# Recovering the Haldane mass from two gaps

In the Haldane model, a tight-binding model on the honeycomb lattice, two terms compete to open a gap. A sublattice potential $\pm\delta$ gives both valleys the same mass; complex second-neighbour hopping gives them opposite masses, $\pm m$. At $K$ and $K'$ the nearest-neighbour coupling between sublattices vanishes, so the band separations there are

$$g_K = 2|\delta+m|,\qquad g_{K'} = 2|\delta-m|.$$

The three curves below share the same hoppings and differ only in $\delta$.

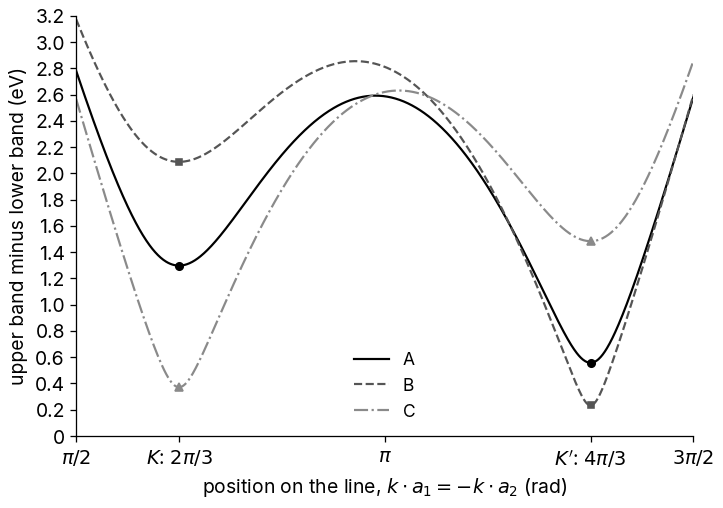

The absolute values hide the signs of the masses, but the two gaps together still fix a pair of energies:

$$\frac{g_K+g_{K'}}{4}=\max(|\delta|,|m|),\qquad \frac{|g_K-g_{K'}|}{4}=\min(|\delta|,|m|).$$

For curve A, the marked minima lie near 1.30 and 0.55 eV, which gives the pair 0.46 and 0.19 eV. One of these is $|m|$, but curve A alone cannot say which. Now form the same pair from the square markers of B and from the triangles of C. Within reading error, one energy occurs in all three pairs. Since only $\delta$ was changed, that energy is $|m|$.

Its place in each pair settles the topology. In A and C it is the larger member: the hopping term dominates, the valley masses have opposite signs, and the lower band has a Chern number of magnitude 1. In B it is the smaller member: the potential dominates, the masses have equal signs, and the Chern number is zero.

The valley with the larger gap supplies one more sign. It is $K$ when $\delta$ and $m$ have the same sign, and $K'$ when they have opposite signs. The potential in C is therefore reversed relative to that in A and B.

The distance to the transition can also be read off. Starting from B, reduce $|\delta|$ by half the height of the square at $K'$: that gap closes, and any further small reduction makes the lower band topological.

Run time: the calculation behind this took 0.08 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
